# Excess phase in a high-injection base: what moves it, and which way?

**Question.** An n-p-n base runs in high injection, so its electrons diffuse with $2D_n$ in place of $D_n$. I change one thing at a time: base width, injection regime, collector current, signal frequency, and the velocity at which electrons leave the base. What happens to the corner frequency of the transport factor, to its excess phase, and to the delay of the transconductance?

## Premises

I take a one-dimensional, uniformly doped, quasi-neutral base from $x=0$ (emitter edge) to $x=W$ (collector edge). There is no recombination, the emitter injects electrons alone, and junction capacitances and series resistances are left out. Carriers are non-degenerate. Holes enter sideways at every depth, so the hole current along $x$ is zero even while the charge varies. Phasors go as $e^{j\omega t}$. Collector current counts positive into the device, emitter current positive out of it.

Zero hole current fixes the field, $E=V_T\,p'/p$ with $V_T=k_BT/q$. With $p=N+n$, the electron flux towards the collector is

$$F=-D_n\,\frac{N+2n}{N+n}\,\frac{dn}{dx}.$$

For $n\gg N$ the fraction is 2: the field carries as many electrons as diffusion does. Near a perfectly absorbing collector $n$ falls below $N$, so I check the static flux for an edge density $n_0$:

$$FW=D_n\left[2n_0-N\ln(1+n_0/N)\right].$$

My model base has an assumed width of 200 nm, an assumed $D_n$ of 20 cm²/s and an assumed doping of 10¹⁵ cm⁻³. At a collector current density of 10⁵ A/cm², the factor 2 gives $n_0=JW/(2qD_n)$ = 3.12 × 10¹⁷ cm⁻³. At this $n_0$ the logarithm takes away 0.921 % of the flux. From here on I use the limit $N/n_0\to0$, with $D=2D_n$ throughout.

## The response functions

The small-signal density obeys $D\,\tilde n''=j\omega\tilde n$, with $\tilde n(W)=0$. I define

$$\tau_B=\frac{W^2}{2D}=\frac{W^2}{4D_n},\qquad u^2=\frac{j\omega W^2}{D}=2j\omega\tau_B .$$

The profile is $\tilde n(x)=\tilde n(0)\,\sinh[u(1-x/W)]/\sinh u$. Its slopes at the two edges give

$$\alpha_T=\operatorname{sech}u,\qquad y_{21}=g_m\frac{u}{\sinh u},\qquad y_{11}=g_m\,u\tanh\frac u2 .$$

The static $g_m$ follows from $n_0(N+n_0)=n_i^2e^{V/V_T}$, which gives $d\ln n_0/dV=(N+n_0)/[(N+2n_0)V_T]$. In high injection this is $1/(2V_T)$, hence $g_m=J/(2V_T)$ per unit area.

**Low frequency.** To the first correction in $\omega$,

$$y_{21}\approx g_m\left(1-\frac{j\omega\tau_B}{3}\right),\qquad y_{11}\approx j\omega g_m\tau_B\left(1-\frac{j\omega\tau_B}{6}\right).$$

The transconductance is late by $\tau_B/3$, and the input charge by $\tau_B/6$.

**Who reclaims the charge?** I multiply the diffusion equation by $x/W$ and integrate by parts twice:

$$\tilde F(W)=\frac{D\,\tilde n(0)}{W}-j\omega\int_0^W\frac xW\,\tilde n\,dx .$$

Charge at depth $x$ therefore counts towards the collector with weight $x/W$. For slow signals the profile is the static triangle, whose mean $x/W$ is 1/3. So 1/3 of the electron charge is reclaimed through the collector and 2/3 through the emitter. This weight is my main tool for the last change below.

**Corner.** With $u=(1+j)b$ and $b^2=\omega\tau_B$, the condition $|\alpha_T|^2=1/2$ becomes

$$\cosh 2b+\cos 2b=4 .$$

Its root gives $\omega_\alpha\tau_B$ = 1.22. The lag of $\alpha_T$ there is $\arctan(\tanh b\,\tan b)$. A single pole with the same corner would lag by $\pi/4$. The difference is the excess phase, 0.223 rad.

**Baseline.** The model base has $\tau_B$ = 5.00 ps and $f_\alpha=\omega_\alpha/2\pi$ = 38.7 GHz. At a signal frequency of 10 GHz, $y_{21}$ lags by 0.105 rad. At 300 K, $g_m$ is 1.93 × 10⁶ S/cm².

## Change 1: a wider base

*Reasoning.* I widen $W$ by a factor 1.2 at fixed current. Diffusion time goes as $W^2$, so every delay grows and $f_\alpha$ falls by the square of the factor. The excess phase at the corner must stay put: $\alpha_T$ depends on $\omega\tau_B$ alone, and the corner sits at a fixed value of that product. The lag at a fixed frequency must grow. The transconductance depends on $J$ and $T$, so it stays.

*Calculation.* $\tau_B$ rises to 7.20 ps and $f_\alpha$ drops to 26.9 GHz. The lag of $y_{21}$ at 10 GHz goes from 0.105 to 0.151 rad, a factor of 1.44. The square of the width factor is 1.44.

A phase quoted at the corner hides a change of width; a phase quoted at a fixed frequency shows it.

## Change 2: back to low injection

*Reasoning.* I raise the doping until $N\gg n_0$, holding $D_n$, $W$ and $J$ fixed. Now $p'/p$ vanishes, and with it the field that helped the electrons. The diffusion constant returns from $2D_n$ to $D_n$, so $\tau_B$ doubles and $f_\alpha$ halves. The junction law now gives $d\ln n_0/dV=1/V_T$, so $g_m$ doubles as well. The input capacitance $g_m\tau_B$ collects both factors and should rise fourfold.

*Calculation.* $\tau_B$ becomes 10.0 ps and $f_\alpha$ becomes 19.4 GHz. The lag at 10 GHz rises to 0.209 rad. The input capacitance goes from 9.67 × 10⁻⁶ to 3.87 × 10⁻⁵ F/cm². The excess phase at the corner is again 0.223 rad.

So, at equal current and equal $D_n$, high injection buys speed in the base and pays with transconductance.

## Change 3: twice the collector current

*Reasoning.* The base is already in high injection, and doubling $J$ doubles $n_0$. The diffusion equation is linear with $D=2D_n$, so density drops out of $u$. I predict no change in $\tau_B$, $f_\alpha$ or any phase. Stored charge and $g_m$ should both double.

*Calculation.* $\tau_B=W^2/(4D_n)$ contains no current and stays at 5.00 ps. The transconductance rises to 3.87 × 10⁶ S/cm² and the input capacitance to 1.93 × 10⁻⁵ F/cm².

The benefit of the factor 2 is collected once, on the way into high injection. More current within the regime does not repeat it.

## Change 4: twice the signal frequency

*Reasoning.* Let $z=u^2/6=j\omega\tau_B/3$. Then $\sinh u/u=1+z+\frac{3}{10}z^2+\dots$, and the logarithm gives

$$\ln\frac{y_{21}}{g_m}=-z+\frac{z^2}{5}+\dots=-j\,\frac{\omega\tau_B}{3}-\frac15\left(\frac{\omega\tau_B}{3}\right)^2+\dots$$

The lag starts linearly and the loss of magnitude quadratically. Doubling the frequency should double the first and quadruple the second, to leading order.

*Calculation.* From 10 to 20.0 GHz the lag grows from 0.105 to 0.209 rad, a factor of 2.00. The logarithmic loss $-\ln|y_{21}/g_m|$ grows from 0.00219 to 0.00871, a factor of 3.98.

At both frequencies the phase is the larger effect. To this order $y_{21}$ acts as a delay with a second-order loss.

## Change 5: electrons leave at a finite velocity

*Reasoning.* I replace $\tilde n(W)=0$ by $\tilde F(W)=v\,\tilde n(W)$, with the same relation for the static density and an assumed $v$ of 10⁷ cm/s. Electrons now pile up at the exit. The extra store is emptied at velocity $v$, so the transit time should grow by $W/v$.

The split of the charge is less obvious. Let $s=D/(vW)$. Repeating the integration by parts, I find that the collector weight becomes $x/[W(1+s)]$. Two things compete:

- The static profile, proportional to $1+s-x/W$, leans towards the collector. Its mean $x/W$ rises to $(1+3s)/[3(1+2s)]$, which is $\frac13(1+s)$ to first order.
- The weight at each depth falls by $1/(1+s)$.

To first order in $s$ they cancel, so I expect a longer delay with almost the old partition at small $s$.

For the excess phase I look at the opposite limit, $s\to\infty$ at fixed $su^2$. There $\alpha_T\to1/(1+su^2)$, a single pole with no excess phase. My guess is that finite $v$ lowers it.

*Calculation.* The new boundary condition gives

$$\alpha_T=\frac{1}{\cosh u+s\,u\sinh u},\qquad \frac{y_{21}}{g_m}=\frac{(1+s)\,u}{\sinh u+s\,u\cosh u}.$$

The first-order delay of $\alpha_T$ is $\tau_B(1+2s)=\tau_B+W/v$, and the collector reclaims the fraction

$$\frac{1+3s}{3(1+s)(1+2s)}=\frac{1+3s}{3(1+3s+2s^2)} .$$

The deviation from 1/3 is indeed of second order, and it is negative. Here $s$ = 0.200, so the transit time rises from 5.00 to 7.00 ps while the collector share goes from 1/3 to 0.317. The emitter now reclaims 0.683. The corner moves down to 27.1 GHz, and the excess phase drops from 0.223 to 0.199 rad, as guessed. The lag of $y_{21}$ at 10 GHz rises to 0.139 rad.

Of the five changes, this one alone alters the excess phase at the corner, because it alone alters the shape of $\alpha_T$ as a function of $\omega\tau_B$.

Replacing $\tilde n(W)=0$ by $\tilde F(W)=v\,\tilde n(W)$ makes the excess phase at the corner depend on $v$, which the figure varies at a fixed width of 200 nm and a fixed $D_n$ of 20 cm²/s. For fast exit the curve stays close to the value of the absorbing edge, 0.223 rad, and it falls ever further below it as the electrons leave more slowly.

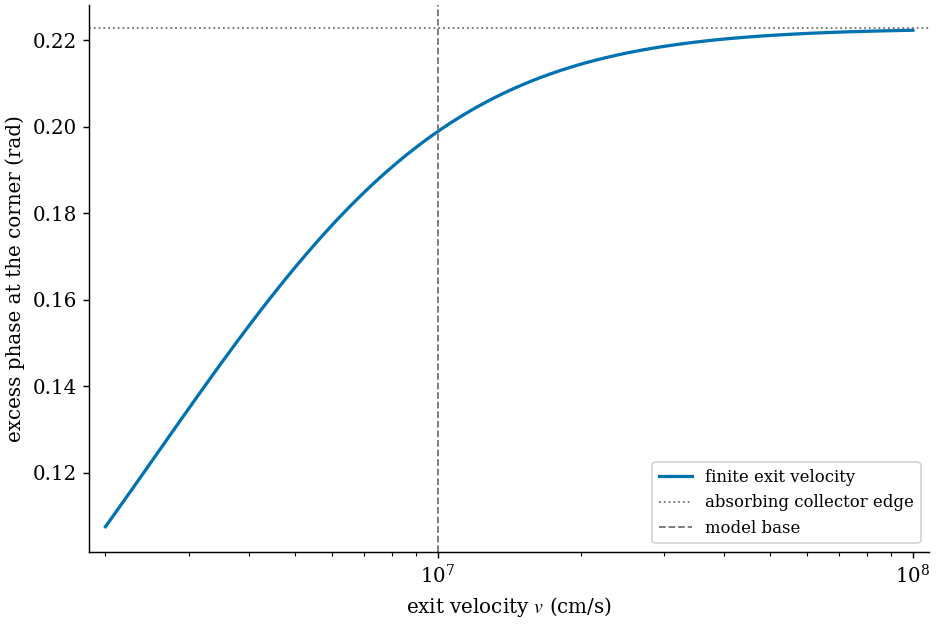

## Summary for the model base

Transit time means the first-order delay of $\alpha_T$. The lag is that of $y_{21}$ at the signal frequency.

| Case | Transit time (ps) | $f_\alpha$ (GHz) | Excess phase at corner (rad) | Lag (rad) |
|---|---|---|---|---|
| Baseline | 5.00 | 38.7 | 0.223 | 0.105 |
| Wider base | 7.20 | 26.9 | 0.223 | 0.151 |
| Low injection | 10.0 | 19.4 | 0.223 | 0.209 |
| Doubled current | 5.00 | 38.7 | 0.223 | 0.105 |
| Doubled frequency | 5.00 | 38.7 | 0.223 | 0.209 |
| Finite exit velocity | 7.00 | 27.1 | 0.199 | 0.139 |

**Answer.** Width and injection regime rescale time and leave the corner phase alone. Current within high injection changes neither. Frequency moves the working point along a fixed curve. A finite exit velocity changes the curve itself: it lengthens the transit and, in this model base, lowers the excess phase.